# The energy at the Ω minimum is not an upper bound: the 1s2s singlet of Li⁺

> **Wrong claim:** "The energy of the trial function that minimises Ω lies at or above the targeted level $E_k$."

Section 2 uses this claim on purpose and reaches a false bound for the 1s2s singlet S state of Li⁺. The later sections expose the contradiction, locate the faulty line and derive the quantity that does bound $E_k$ from above.

## 1. Conventions and trial function

We use Hartree atomic units, with energies in hartree (Ha). The Hamiltonian is nonrelativistic, with a fixed point nucleus of charge $Z$ = 3:

$$H=H_0+\frac1{r_{12}},\qquad H_0=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac Z{r_i}\right).$$

We work in the singlet S sector, whose spatial functions are symmetric under exchange and invariant under rotations, and we take them real. Its levels $E_n$ are counted upward from $n=0$, with eigenfunctions $\psi_n$. Thus $E_0$ is the 1s² ground state and $E_1$ is the 1s2s target. The continuum starts at $-Z^2/2$, the ground-state energy of Li²⁺.

For a normalised trial function $\Psi$ with $H\Psi$ square integrable, define

$$E=\langle\Psi|H|\Psi\rangle,\qquad \sigma^2=\lVert(H-E)\Psi\rVert^2 .$$

In variational Monte Carlo these are the mean and the variance of the local energy $H\Psi/\Psi$ over the density $\Psi^2$. On this page all integrals are evaluated deterministically, so no sampling error enters. For a shift $\omega$ outside the spectrum, the functional is

$$\Omega=\frac{\langle\omega-H\rangle}{\langle(\omega-H)^2\rangle}=\frac{\omega-E}{(\omega-E)^2+\sigma^2}.\tag{1}$$

### The trial family

The hydrogenic 1s and 2s radial functions for unit charge are

$$\varphi_1(r)=2e^{-r},\qquad \varphi_2(r)=\frac1{\sqrt2}\left(1-\frac r2\right)e^{-r/2},$$

and those for charge $Z$ are $Z^{3/2}\varphi(Zr)$. From the orbitals of charge $Z$ we build two orthonormal configurations,

$$\Phi_a=1s(1)\,1s(2),\qquad \Phi_b=\frac{1s(1)\,2s(2)+2s(1)\,1s(2)}{\sqrt2}.$$

They are eigenfunctions of $H_0$, whose matrix in this basis is $D=\mathrm{diag}(-Z^2,\,-5Z^2/8)$. The trial family has one parameter:

$$\Psi_c=\frac{c\,\Phi_a+\Phi_b}{\sqrt{1+c^2}}.$$

### Matrix elements

We need $M^{(m)}_{ij}=\langle\Phi_i|r_{12}^m|\Phi_j\rangle$ for $m=-1,-2,1$. Let $r_>$ and $r_<$ be the larger and smaller of the two radii, and $t=r_</r_>$. The angular average of $r_{12}^m$ is $r_>^m\kappa_m(t)$, with

$$\kappa_{-1}=1,\qquad \kappa_{-2}=\frac{\operatorname{artanh}t}{t},\qquad \kappa_1=1+\frac{t^2}{3}.$$

Integrating this average over both radii with the weight $r_1^2r_2^2e^{-\alpha r_1-\beta r_2}$, and doing the $r_>$ integral first, gives

$$G_m(\alpha,\beta)=(m+5)!\int_0^1 t^2\kappa_m(t)\left[\frac1{(\alpha+\beta t)^{m+6}}+\frac1{(\beta+\alpha t)^{m+6}}\right]dt .$$

Each factor $1-r/2$ of a 2s orbital is generated by $d_\alpha=1+\frac12\partial_\alpha$ or $d_\beta=1+\frac12\partial_\beta$. Therefore

$$M^{(m)}_{aa}=16Z^{-m}G_m(2,2),\qquad M^{(m)}_{ab}=8Z^{-m}\,d_\beta G_m(2,\tfrac32),$$

$$M^{(m)}_{bb}=2Z^{-m}\left[d_\beta^2G_m(2,1)+d_\alpha d_\beta G_m(\tfrac32,\tfrac32)\right].$$

Write $V=M^{(-1)}$, $Q=M^{(-2)}$ and $R=M^{(1)}$. Since $H\Phi_i=(D_{ii}+1/r_{12})\Phi_i$, the matrices $h_{ij}=\langle\Phi_i|H|\Phi_j\rangle$ and $K_{ij}=\langle H\Phi_i|H\Phi_j\rangle$ are

$$h=D+V,\qquad K=D^2+DV+VD+Q .$$

The variance formed from $K$ is that of the full two-electron Hamiltonian, including the part of $H\Psi_c$ outside the span of the two configurations.

| Matrix (atomic units) | $aa$ | $ab$ | $bb$ |
|---|---|---|---|
| $V$ | 1.8750 | 0.3791 | 0.6955 |
| $Q$ | 6.0000 | 2.0312 | 1.2320 |
| $R$ | 0.7292 | -0.2124 | 2.0568 |
| $h$ | -7.1250 | 0.3791 | -4.9295 |

### Placing the shift

The ground-state variational principle gives $E_0\le h_{aa}$ = -7.125 Ha. The repulsion is positive, so the min–max theorem gives $E_1\ge-5Z^2/8$ = -5.625 Ha. For any shift strictly between these two numbers, the level immediately above $\omega$ is $E_1$. All shifts used below lie in this interval.

## 2. The attempt (wrong)

**Step 1.** Choose $\omega$ = −7 Ha. Over all states, Ω has its global minimum at the eigenstate immediately above $\omega$, so every trial function obeys

$$\Omega\ge\frac1{\omega-E_1}.$$

**Step 2.** Minimise Ω in the family. With $u=(c,1)^T$,

$$\Omega=-\frac{u^TAu}{u^TBu},\qquad A=h-\omega,\qquad B=K-2\omega h+\omega^2 ,$$

where scalars multiply the unit matrix. The matrix $B$ is positive definite. Stationarity gives $(A-\mu B)u=0$ with $\Omega=-\mu$, so the minimum belongs to the larger root of $\det(A-\mu B)=0$, and

$$c_\star=-\frac{A_{ab}-\mu B_{ab}}{A_{aa}-\mu B_{aa}}.$$

A star marks values at this minimum. They are $c_\star$ = -0.3335, $\Omega_\star$ = -0.4382 Ha⁻¹ and $E_\star$ = -5.377 Ha.

**Step 3.** Both sides of the inequality in step 1 are negative. Taking reciprocals and rearranging gives $E_1\le\omega-1/\Omega_\star$.

**Step 4.** At its minimum Ω takes the value $1/(\omega-E)$, so $\omega-1/\Omega_\star=E_\star$.

**Step 5 (wrong answer).** Hence $E_1\le$ -5.377 Ha. The energy needed to remove the outer electron, $-Z^2/2-E_1$, is then at least 23.9 eV.

## 3. The symptom

### The energy moves with the shift

Repeat step 2 with $\omega$ = −6 Ha. The target is the same, yet the energy at the minimum becomes -4.988 Ha, higher by 0.389 Ha. If the family contained $\psi_1$, both minimisations would return that state and the same energy. The drift therefore shows that the family does not contain $\psi_1$. It does not yet refute step 5, because two different numbers can both be upper bounds.

### The "upper bound" lies below a lower bound

A lower bound to $E_1$ decides the matter. For any $\Psi$ and any combination $\chi=y_a\Phi_a+y_b\Phi_b$,

$$0\le\int\frac{(\Psi-r_{12}\chi)^2}{r_{12}}\,d^3r_1\,d^3r_2=\left\langle\frac1{r_{12}}\right\rangle-2y^Tv+y^TRy ,$$

where $v_i=\langle\Phi_i|\Psi\rangle$. The matrix $R$ is positive definite, because $r_{12}$ is positive. Choosing $y=R^{-1}v$ gives $\langle1/r_{12}\rangle\ge v^TR^{-1}v$. This holds for every $\Psi$, so it is an operator inequality:

$$H\ge H'=H_0+\sum_{i,j}|\Phi_i\rangle\,(R^{-1})_{ij}\,\langle\Phi_j| .$$

The operator $H'$ splits into two blocks. On the span of $\Phi_a$ and $\Phi_b$ it is the matrix $D+R^{-1}$, with eigenvalues $L_0$ = -7.595 Ha and $L_1$ = -5.115 Ha. On the rest of the singlet S sector it equals $H_0$, whose lowest remaining level is 1s3s, at $-5Z^2/9$ = -5.000 Ha. Both $L_0$ and $L_1$ lie below that value, so they are the two lowest levels of $H'$. The min–max theorem then gives

$$E_0\ge L_0,\qquad E_1\ge L_1 .\tag{2}$$

Step 5 says that $E_1$ is at most -5.377 Ha, while (2) says that it is at least -5.115 Ha. No number satisfies both statements.

## 4. The faulty line

The fault is in **step 4**. Steps 1 and 3 are proved in section 5, and step 2 is a correct minimisation within the family.

The relation $\Omega=1/(\omega-E)$ holds at the minimum over *all* states, because that minimum is an eigenstate and has $\sigma=0$. Step 4 applies it to the minimum over a *restricted family*, where the variance need not vanish. For $E\ne\omega$, inverting (1) gives

$$\omega-\frac1\Omega=E+\frac{\sigma^2}{E-\omega}.\tag{3}$$

Step 4 drops the last term. For $E>\omega$ and $\sigma>0$ that term is positive, and removing a positive term from an upper bound does not leave a guaranteed upper bound.

The numbers of the attempt show the omission directly. The optimised state has $\sigma_\star$ = 1.034 Ha. The left side of (3) is -4.718 Ha, whereas $E_\star$ is -5.377 Ha. The difference, 0.659 Ha, is the dropped term.

## 5. The mended derivation

### What Ω bounds

Assume that $\omega$ is outside the spectrum and that the lowest point of the spectrum above $\omega$ is an eigenvalue $E_k$. Expand the trial function in eigenstates, with weights $p_n=|\langle\psi_n|\Psi\rangle|^2$ that sum to one. Sums over $n$ include the integral over the continuum.

No level lies between $\omega$ and $E_k$. For a level below $\omega$, both $E_n-\omega$ and $E_n-E_k$ are negative. For a level at or above $E_k$, neither is negative. Consequently

$$\langle(H-\omega)^2\rangle-(E_k-\omega)(E-\omega)=\sum_np_n(E_n-\omega)(E_n-E_k)\ge0 .\tag{4}$$

Dividing by the positive number $(E_k-\omega)\langle(H-\omega)^2\rangle$ gives

$$\Omega\ge\frac1{\omega-E_k}.$$

Equality requires every term of the sum in (4) to vanish, which puts all the weight on the level $E_k$. This proves step 1: the global minimum of Ω is $1/(\omega-E_k)$, reached at the eigenstate immediately above $\omega$.

Now assume also $E>\omega$, which is the same as $\Omega<0$. Dividing (4) by $E-\omega$ and using (3) gives the mended result:

$$\boxed{\,E_k\le\theta\equiv\omega-\frac1\Omega=E+\frac{\sigma^2}{E-\omega}\,}\tag{5}$$

This holds for every trial function with $E>\omega$, optimised or not. At fixed $\omega$, the quantity $\theta$ increases with Ω as long as Ω is negative. Minimising Ω therefore minimises the upper bound $\theta$.

### Why the energy can fall below the target

For $k=1$, compare the expansions of the two errors:

$$E-E_1=-p_0(E_1-E_0)+\sum_{n\ge2}p_n(E_n-E_1),\tag{6}$$

$$\theta-E_1=\frac{p_0(\omega-E_0)(E_1-E_0)+\sum_{n\ge2}p_n(E_n-\omega)(E_n-E_1)}{E-\omega}.\tag{7}$$

In (7) no term is negative. In (6) the ground state enters with a minus sign and competes with the higher states, so $E-E_1$ has no fixed sign.

The two expressions also weight the contaminants differently. Relative to its magnitude in (6), each level is weighted in (7) by its distance from $\omega$. The coefficient of $p_0$ in the numerator of (7) tends to zero as $\omega$ approaches $E_0$ from above, while its coefficient in (6) is unchanged. A change of parameters that trades weight in high states for weight in the ground state can thus lower $\theta$ while carrying $E$ below $E_1$.

### Conditions that do make an energy an upper bound

If $\Psi$ is orthogonal to the true ground state, then $p_0=0$ and (6) gives $E\ge E_1$. Minimising Ω in a restricted family does not impose this constraint.

A second route is the min–max theorem: the second-lowest Rayleigh–Ritz root in a linear space of singlet S functions is at least $E_1$. For the span of $\Phi_a$ and $\Phi_b$, this root is the larger eigenvalue of $h$, which is -4.866 Ha. The Ω minimum solves the different eigenproblem $Au=\mu Bu$, so its energy is not covered by that theorem.

### Updating the shift

For a fixed trial function with $\sigma>0$, put $x=E-\omega$ in (1). Then

$$\Omega+\frac1{2\sigma}=\frac{(x-\sigma)^2}{2\sigma\,(x^2+\sigma^2)}\ge0 .$$

The minimum over the shift is therefore at $\omega=E-\sigma$, where

$$\Omega=-\frac1{2\sigma},\qquad \theta=E+\sigma .$$

Minimising Ω over both the shift and the trial function is thus variance minimisation. If we alternate between minimising over the parameters and setting $\omega=E-\sigma$, neither operation raises Ω, so $\sigma$ does not increase from one cycle to the next.

The variance is $\sigma^2=\sum_np_n(E_n-E)^2$, a weighted mean of squared distances, and it cannot be less than the smallest of them. Hence some point of the spectrum lies within $\sigma$ of $E$. If $E-\sigma$ lies in the gap immediately below $E_k$, then (5) identifies the level:

$$E-\sigma<E_k\le E+\sigma .\tag{8}$$

This interval extends to both sides of $E$, and variance minimisation does not restore the bound of step 5. As a counterexample, take the family $\sqrt{1-p}\,\psi_1+\sqrt p\,\psi_0$ with $0<p_{\min}\le p\le\frac12$. Writing $g=E_1-E_0$, we have

$$E=E_1-pg,\qquad \sigma^2=p(1-p)g^2 .$$

The variance is smallest at $p=p_{\min}$, and there the energy lies below $E_1$ by $p_{\min}g$.

## 6. The size of the error for Li⁺

### Bracketing the level

Equation (2) bounds $E_1$ from below. For a closer bound from above, we apply the Rayleigh–Ritz method to six singlet functions,

$$\chi_j=e^{-Zr_1-\gamma_jr_2}+e^{-\gamma_jr_1-Zr_2},\qquad \gamma_j=\gamma_0q^j,\qquad j=0,\dots,5,$$

with the assumed basis parameters $\gamma_0$ = 0.5 bohr⁻¹ and $q$ = 1.5. These parameters affect the value of the bound but not its validity. The one-electron overlap, the one-electron energy integral and the repulsion integral are

$$s(\alpha,\beta)=\frac2{(\alpha+\beta)^3},\qquad \eta(\alpha,\beta)=\frac{\alpha\beta}{(\alpha+\beta)^3}-\frac Z{(\alpha+\beta)^2},$$

$$G_{-1}(\alpha,\beta)=\frac{2(\alpha^2+3\alpha\beta+\beta^2)}{\alpha^2\beta^2(\alpha+\beta)^3}.$$

Using $\eta(Z,\beta)=-\frac12Z^2s(Z,\beta)$ and dropping a common constant factor, the overlap and Hamiltonian matrices are

$$S_{ij}=s(Z,Z)\,s(\gamma_i,\gamma_j)+s(Z,\gamma_i)\,s(Z,\gamma_j),$$

$$\begin{aligned}H_{ij}={}&s(Z,Z)\left[\eta(\gamma_i,\gamma_j)-\tfrac12Z^2s(\gamma_i,\gamma_j)\right]-Z^2s(Z,\gamma_i)\,s(Z,\gamma_j)\\&+G_{-1}(2Z,\gamma_i+\gamma_j)+G_{-1}(Z+\gamma_i,Z+\gamma_j).\end{aligned}$$

The second-lowest root of $\det(H_{ij}-US_{ij})=0$ is $U_1$ = -5.036 Ha. The level $E_1$ therefore lies between -5.115 and -5.036 Ha.

### The Ω minima against the bracket

The first three rows below repeat step 2 at fixed shifts. The last row is the variance minimum near $c=0$, where the shift satisfies $\omega=E-\sigma$. Energies are in Ha.

| $\omega$ | $c_\star$ | $E_\star$ | $\sigma_\star$ | $\theta$ | Position of $E_\star$ |
|---|---|---|---|---|---|
| -7.000 | -0.334 | -5.377 | 1.034 | -4.718 | below $E_1$ |
| -6.500 | -0.162 | -5.105 | 0.902 | -4.522 | inside the bracket, undecided |
| -6.000 | -0.065 | -4.988 | 0.862 | -4.253 | above $E_1$ |
| -5.822 | -0.039 | -4.962 | 0.860 | -4.102 | above $E_1$ |

The same family, aimed at the same state, gives energies on both sides of $E_1$ as the shift changes. In every row $\theta$ lies above the whole bracket, and hence above $E_1$, consistent with (5). In the last row, the interval (8) runs from -5.822 to -4.102 Ha and contains the bracket.

The shift $\omega$ varies continuously in the plot, which shows $E_\star$ and $\theta$ for $Z$ = 3, with $c$ reoptimised at each shift and with $E_1$ lying between the horizontal lines $L_1$ and $U_1$. As $\omega$ is lowered, $E_\star$ passes through this bracket and falls below it. The bound $\theta$ becomes tighter but stays above the bracket throughout.

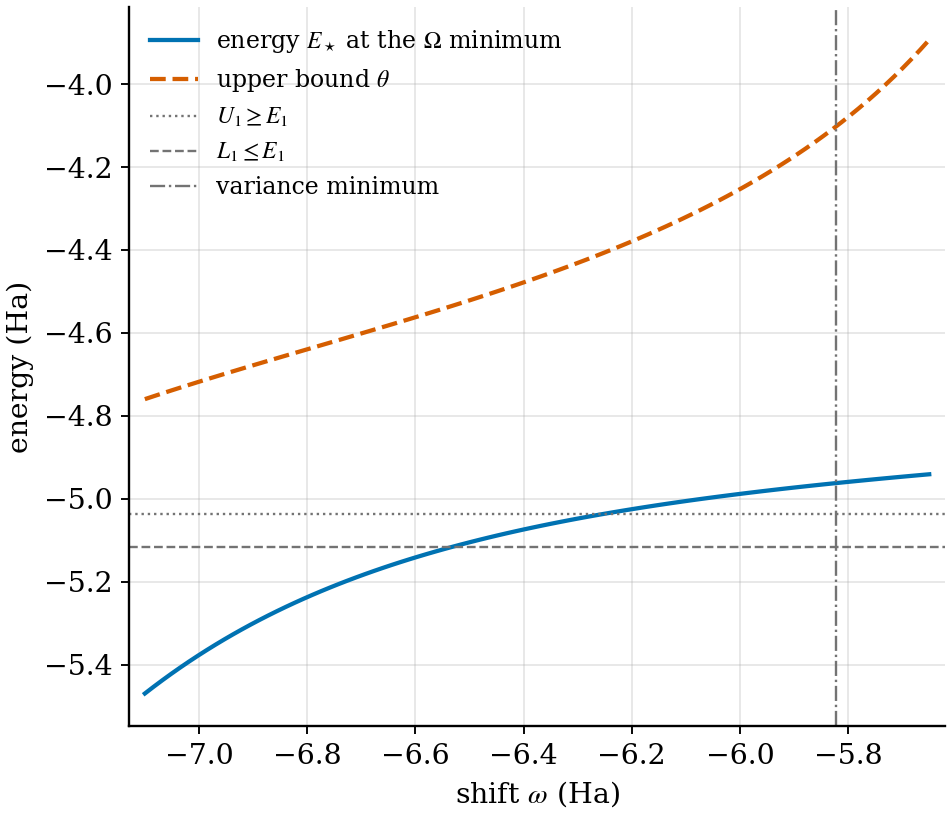

### The error of the attempt

The claimed upper bound lies **below** the true level by an amount between $L_1-E_\star$ and $U_1-E_\star$. That is between 0.262 and 0.341 Ha, or **between 7.1 and 9.3 eV**. The energy needed to remove the outer electron, claimed to be at least 23.9 eV, lies between 14.6 and 16.7 eV for this Hamiltonian.

The undershoot also fixes a minimum ground-state weight. Dropping the non-negative sum in (6) gives $p_0\ge(E_1-E_\star)/(E_1-E_0)$. For $E_0<E_\star<E_1$ this ratio increases with both $E_0$ and $E_1$, so (2) yields

$$p_0\ge\frac{L_1-E_\star}{L_1-L_0}.$$

The function optimised in section 2 thus has at least 10.56 % of its weight in the 1s² ground state. The bound that its Ω value supports is $E_1\le\theta$ = -4.718 Ha, which lies 0.659 Ha above the false bound of step 5.